ANISOTROPIC C6 FROM SCALAR AND TENSOR DYNAMIC POLARISABILITIES

1. Statement and conventions

Atom A: state |L,M⟩ of definite parity, L ≥ 1. Quantisation axis z along the line of nuclei.
Atom B: S state |0⟩, L_B = 0, at distance R.
Spins are spectators: the dipole operators do not act on them.
Energy of the pair: E = −C6/R⁶, so C6 > 0 means attraction.
Dipole operators A_i, B_i are SI dipoles divided by √(4πε₀). Polarisabilities are then volumes.
Transition frequencies out of the given states: ω_a for A, ω_b for B.
Premise on the spectrum: every dipole transition of A and of B goes up, ω_a > 0 and ω_b > 0.

Polarisability of A at imaginary frequency, for i = x, y, z:

  α_ii(M; iω) = (2/ħ) Σ_a ω_a |⟨a|A_i|LM⟩|² / (ω_a² + ω²).

The same formula with B_i and ω_b gives α_B(iω), equal for all i.

Scalar part: α₀ = (α_xx + α_yy + α_zz)/3.
Tensor part: α₂ = α_zz(M = L) − α₀.
Orientation factor: g_M = [3M² − L(L+1)] / [L(2L−1)], with g_L = 1.

Result:

  C6(M) = (3ħ/π) ∫₀^∞ α₀(iω) α_B(iω) dω + g_M (3ħ/2π) ∫₀^∞ α₂(iω) α_B(iω) dω.   (1)

In atomic units ħ = 1.

Coupling used by both routes, the non-retarded dipole–dipole energy:

  V = (A·B − 3A_zB_z)/R³ = −(1/R³) Σ_i τ_i A_i B_i, τ = (−1, −1, 2).   (2)

Squares needed below: τ_i² = (1, 1, 4).

2. Route I: sum over states and 3j symbols

Step 1. Degeneracy.
The 2L+1 states |LM⟩|0⟩ have equal energy. V has no matrix element among them, since A_i changes parity. The second-order effective Hamiltonian is symmetric about z, so it conserves M. Its matrix is diagonal, and each M has its own second-order energy:

  C6(M) = Σ_{a,b} |⟨ab| Σ_i τ_iA_iB_i |LM,0⟩|² / [ħ(ω_a + ω_b)].   (3)

Step 2. Sum over the substates of B.
Take one level b. Because |0⟩ is an S state,

  Σ_{b in level} ⟨0|B_i|b⟩⟨b|B_j|0⟩ = δ_ij s_b.

The cross terms i ≠ j drop out of (3). What remains is s_b Σ_i τ_i² |⟨a|A_i|LM⟩|², that is

  s_b ( Σ_i |⟨a|A_i|LM⟩|² + 3 |⟨a|A_z|LM⟩|² ).   (4)

Step 3. Sum over the substates of A.
Take one level a with angular momentum L′ and reduced matrix element r. The Wigner–Eckart theorem gives

  Σ_{M′} |⟨aL′M′|A_z|LM⟩|² = r² (L′ 1 L; −M 0 M)²,

where (…; …) is a 3j symbol. Orthogonality of the 3j symbols gives

  Σ_{M′,i} |⟨aL′M′|A_i|LM⟩|² = r²/(2L+1) ≡ 3s_a.

The three allowed squares are

  L′ = L−1: (L² − M²) / [L(2L−1)(2L+1)]
  L′ = L:  M² / [L(L+1)(2L+1)]
  L′ = L+1: [(L+1)² − M²] / [(L+1)(2L+1)(2L+3)].

Multiply each by 3(2L+1) and express M² through g_M. All three take the form 1 + k g_M, with

  k(L−1) = −1
  k(L) = (2L−1)/(L+1)
  k(L+1) = −L(2L−1)/[(L+1)(2L+3)].

Example, L′ = L−1: 3(L² − M²)/[L(2L−1)] = [L(2L−1) − 3M² + L(L+1)]/[L(2L−1)] = 1 − g_M.

Hence the z strength of the level is s_a(1 + k_a g_M).

Step 4. Read off the polarisabilities.
Sums now run over levels:

  α₀(iω) = (2/ħ) Σ_a ω_a s_a/(ω_a² + ω²)
  α₂(iω) = (2/ħ) Σ_a k_a ω_a s_a/(ω_a² + ω²)
  α_B(iω) = (2/ħ) Σ_b ω_b s_b/(ω_b² + ω²).

They give α_zz(M) = α₀ + g_M α₂. At M = L this is the definition of α₂.

Step 5. Insert in (3).
The bracket in (4), summed over the level, is 3s_a + 3s_a(1 + k_a g_M):

  C6(M) = Σ_{a,b} s_a s_b (6 + 3k_a g_M) / [ħ(ω_a + ω_b)].   (5)

Step 6. Separate the denominators.
For ω_a, ω_b > 0,

  1/(ω_a + ω_b) = (2/π) ∫₀^∞ ω_aω_b dω / [(ω_a² + ω²)(ω_b² + ω²)].   (6)

Proof: partial fractions turn the integrand into ω_aω_b [1/(ω_a² + ω²) − 1/(ω_b² + ω²)]/(ω_b² − ω_a²). Its integral is (π/2)(ω_b − ω_a)/(ω_b² − ω_a²) = (π/2)/(ω_a + ω_b). The case ω_a = ω_b follows by continuity.

Each product of one α_A term and one α_B term carries 4/ħ². So (5) becomes

  C6(M) = (1/ħ)(2/π)(ħ²/4) ∫₀^∞ (6α₀ + 3g_Mα₂) α_B dω
     = (ħ/2π) ∫₀^∞ (6α₀ + 3g_Mα₂) α_B dω,

which is (1).

Where the premise enters: let ω_a = −p with p > 0 and p ≠ ω_b. The right side of (6) is odd in ω_a and gives −1/(ω_b + p). The perturbation sum needs 1/(ω_b − p). The two differ by 2ω_b/(ω_b² − p²), which is not zero, so (1) would lack a term.

3. Route II: fluctuation, response and coupling strength

Step 1. Coupling strength.
Let the Hamiltonian be H_A + H_B + λV, with λ from 0 to 1. The Hellmann–Feynman theorem gives dE/dλ = ⟨V⟩_λ, hence

  E = ∫₀¹ ⟨V⟩_λ dλ.   (7)

At λ = 0, ⟨V⟩ = 0 by parity. The term linear in λ is needed. Switch λV on adiabatically from |LM⟩|0⟩. Axial symmetry keeps this state apart from its degenerate partners of other M.

Step 2. Linear response of the pair correlation.
Kubo's formula, with stationarity of the unperturbed state, gives

  ⟨A_iB_i⟩_λ = (iλτ_i/ħR³) ∫₀^∞ ds ⟨[A_i(s)B_i(s), A_iB_i]⟩.   (8)

A factor e^(−ηs), η → 0⁺, is understood. Terms with two different components vanish, since ⟨B_i(s)B_k⟩ = 0 for i ≠ k in an S state.

Operators of A commute with those of B, so

  [A(s)B(s), AB] = ½[A(s),A]{B(s),B} + ½{A(s),A}[B(s),B].

Define for either atom, here with A and index i dropped:

  response χ(s) = (i/ħ)⟨[A(s),A]⟩
  fluctuation S(s) = ½⟨{A(s),A}⟩.

Equation (8) becomes

  ⟨A_iB_i⟩_λ = (λτ_i/R³) ∫₀^∞ ds [χ_A(s)S_B(s) + S_A(s)χ_B(s)].   (9)

Meaning: each atom responds to the fluctuating dipole of the other.

Step 3. Fluctuation from dissipation.
Real-frequency polarisability: α(ω) = ∫₀^∞ χ(s)e^(iωs) ds. With upward transitions alone, ⟨A(s)A⟩ contains e^(−iω_as) with ω_a > 0. Therefore

  S(s) = (ħ/π) ∫₀^∞ Im α(ω) cos(ωs) dω.

Insert this in (9) and use ∫₀^∞ χ(s)cos(ωs) ds = Re α(ω):

  ∫₀^∞ ds [χ_AS_B + S_Aχ_B] = (ħ/π) ∫₀^∞ [Re α_A Im α_B + Im α_A Re α_B] dω
               = (ħ/π) Im ∫₀^∞ α_A(ω)α_B(ω) dω.

Step 4. Turn the contour.
Causality makes α(ω) analytic in the upper half plane. With a finite total strength Σω_a|A_a|², α falls as 1/ω² on the large arc. The quarter circle adds nothing, and ω = iξ gives

  Im ∫₀^∞ α_Aα_B dω = ∫₀^∞ α_A(iξ)α_B(iξ) dξ,

since both factors are real on the imaginary axis.

Step 5. Energy.
From (2), ⟨V⟩_λ = −(1/R³) Σ_i τ_i⟨A_iB_i⟩_λ. It is proportional to λ, and (7) supplies the factor ½:

  E = −(ħ/2πR⁶) ∫₀^∞ [α_xx + α_yy + 4α_zz](iξ) α_B(iξ) dξ.   (10)

Step 6. Dependence on M from rotations.
Write D = H_A − E_A and F = 2D/(D² + ħ²ξ²). Then α_ii(M; iξ) = ⟨LM|A_iFA_i|LM⟩, and F is invariant under rotations.
The sum Σ_i A_iFA_i is a scalar. Its expectation value is 3α₀ for every M.
The operator Q = A_zFA_z − ⅓Σ_i A_iFA_i is the zero component of a rank-2 tensor. Inside one L multiplet the Wigner–Eckart theorem makes it proportional to 3L_z² − L². So ⟨Q⟩ = C[3M² − L(L+1)].
At M = L this equals C·L(2L−1), and by definition it is α₂. Hence α_zz(M) = α₀ + g_Mα₂.

Step 7. Combine.
α_xx + α_yy + 4α_zz = 3α₀ + 3α_zz = 6α₀ + 3g_Mα₂. Put into (10), this gives (1).

4. Consequences

Write C6(M) = C₀ + g_M C₂, with C₀ and C₂ the two integral terms of (1) without g_M.

(a) Mean over M. Since Σ_M M² = L(L+1)(2L+1)/3, Σ_M g_M = 0. The equal-weight mean of C6(M) is C₀.

(b) P state, L = 1. g₀ = −2 and g_±1 = 1:

  Σ state, M = 0: C6 = C₀ − 2C₂
  Π states, M = ±1: C6 = C₀ + C₂.

(c) Bounds for L = 1. The channel values are k = −1, ½, −1/10 for L′ = 0, 1, 2. All s_a and s_b are non-negative, so −½C₀ ≤ C₂ ≤ ¼C₀. For C₀ > 0 the ratio C6(Σ)/C6(Π) falls as C₂/C₀ rises. Its bounds are therefore

  2/5 ≤ C6(Σ)/C6(Π) ≤ 4.

(d) Fine structure. For an isolated level J ≥ 1 of A, replace L, M by J, Ω, and take α₀ and α₂ of that J level. A_i is a vector operator under J too, so both routes carry over, with the same premise on downward transitions. For J = ½ the rank-2 part vanishes by the triangle rule, and C6 = C₀. Atom B must have J_B = 0, or L_B = 0 with its spin–orbit coupling left out; either makes its dipole sums proportional to δ_ij.

5. Model pair: Al(²P) + Cu(4s)

Setting: one Al and one Cu atom in the vapour for an Al–Cu wiring film. The model gives Al L = 1 and Cu L = 0. All transitions go up. Energies and strengths are assumed, so the numbers below belong to the model.

Assumed level of A, its energy, its share of the static α₀:

  L′ = 0: 3 eV, 1.5 Å³
  L′ = 1: 7 eV, 2 Å³
  L′ = 2: 4 eV, 4.5 Å³

Assumed single level of B: 5 eV, static α_B = 7 Å³.

Static values for A: α₀ = 8 Å³, α₂ = Σ k v = −0.950 Å³.

For a level with energy E_a = ħω_a and static share v_a, s_a = v_aE_a/2. The B level likewise has s_b = v_BE_B/2. Equation (5) then gives

  C₀ = Σ_a c_a, C₂ = ½ Σ_a k_ac_a, c_a = (3/2) v_av_B E_aE_B/(E_a + E_B).

Values in eV Å⁶:

  C₀ = 195.8
  C₂ = −4.70
  C6(Σ) = 205.2
  C6(Π) = 191.1

The Σ state is the more strongly attracted one. The difference C6(Σ) − C6(Π) is 7.2 % of C₀.

Why Σ wins here: C₂ < 0. The channels L′ = 0 and L′ = 2 have k < 0 and outweigh the channel L′ = 1, which has k > 0.

C6 of the Σ and Π states is plotted against the static share of the channel L′ = 1, with the shares of L′ = 0 and L′ = 2 fixed at 1.5 and 4.5 Å³, static α_B at 7 Å³, and the transition energies at 3, 7 and 4 eV for L′ = 0, 1, 2 and 5 eV for B. Both coefficients grow with this share, Π faster than Σ. The curves cross at 2.61 Å³, where C₂ = 0; beyond it the Π states are the more strongly attracted ones.

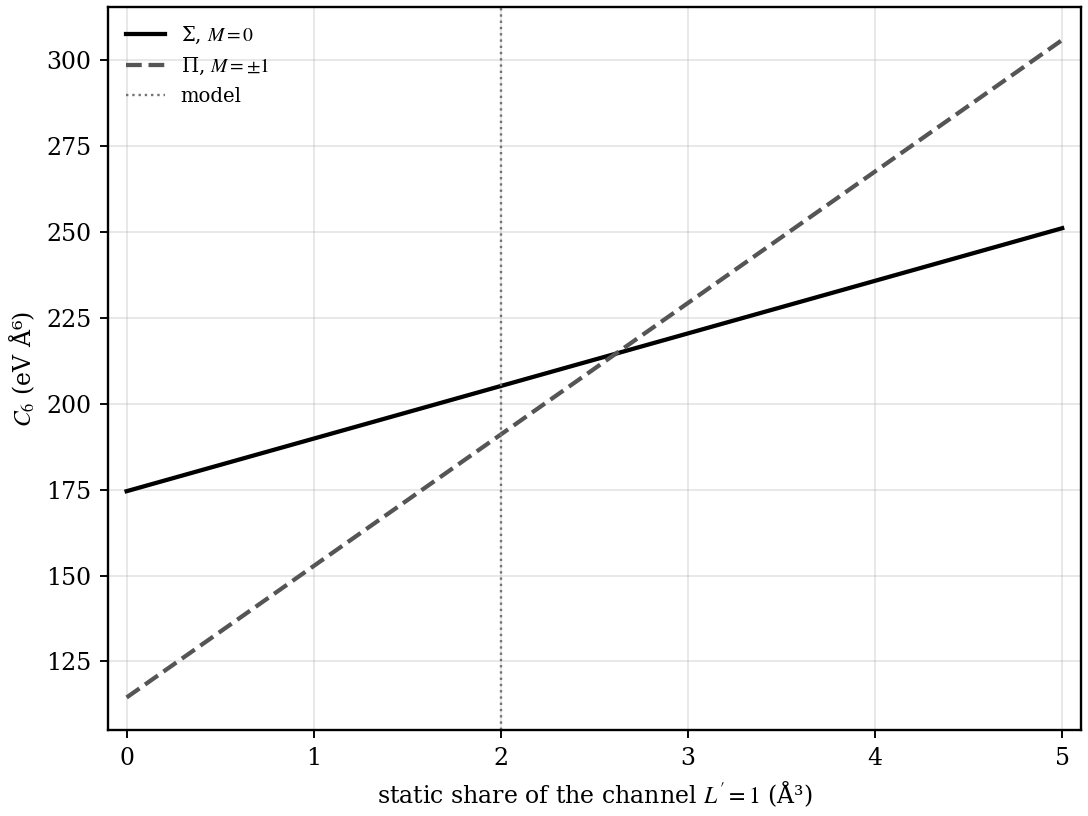

Check by diagonalisation. Take the reference state and one normalised doubly excited state per channel, namely the combination that V reaches. The matrix is 4×4. Its diagonal is 0 and the three sums E_a + E_B. The reference state couples to channel a with the square

  9W_a (v_aE_a/2)(v_BE_B/2)/R⁶,

where W_a = Σ_q w_q (L′ 1 1; −M−q q M)², w₀ = 4, w_±1 = 1. Couplings among the excited states are left out, since they do not enter at second order.
At R = 10 Å the lowest eigenvalue, times −R⁶, is 205.2 eV Å⁶ for M = 0 and 191.1 eV Å⁶ for M = 1.
The energies are −0.205 meV and −0.191 meV.

Fine structure of the model. Leave out the splitting inside the transition energies of A, but let its J levels be isolated against V. The state |J = 3/2, Ω = 1/2⟩ has weight 2/3 on M = 0 and 1/3 on M = 1. So

  J = 3/2, Ω = 3/2: C6 = C₀ + C₂ = 191.1 eV Å⁶
  J = 3/2, Ω = 1/2: C6 = C₀ − C₂ = 200.5 eV Å⁶
  J = 1/2, Ω = 1/2: C6 = C₀ = 195.8 eV Å⁶.

This agrees with (d): for J = 3/2, g = 1 at Ω = 3/2 and g = −1 at Ω = 1/2.

6. What each route assumes

Both routes:
- fixed nuclei, dipole–dipole coupling without retardation;
- no overlap and no exchange of electrons between A and B;
- A in one multiplet of definite parity, B in an S state, spins as spectators;
- upward dipole transitions alone, in A and in B;
- energy to second order in V.

Route I:
- a complete set of states for each atom, with the continuum written as an integral;
- convergence of the double sum, so that sum and frequency integral may be exchanged;
- reduced matrix elements and explicit 3j squares for the dependence on M.

Route II:
- adiabatic switching and linear response in λ, with the Hellmann–Feynman theorem;
- the link between fluctuation and Im α, which holds for upward transitions;
- α(ω) analytic in the upper half plane and falling as 1/ω²;
- rotational invariance of H_A for the dependence on M, without a list of channels.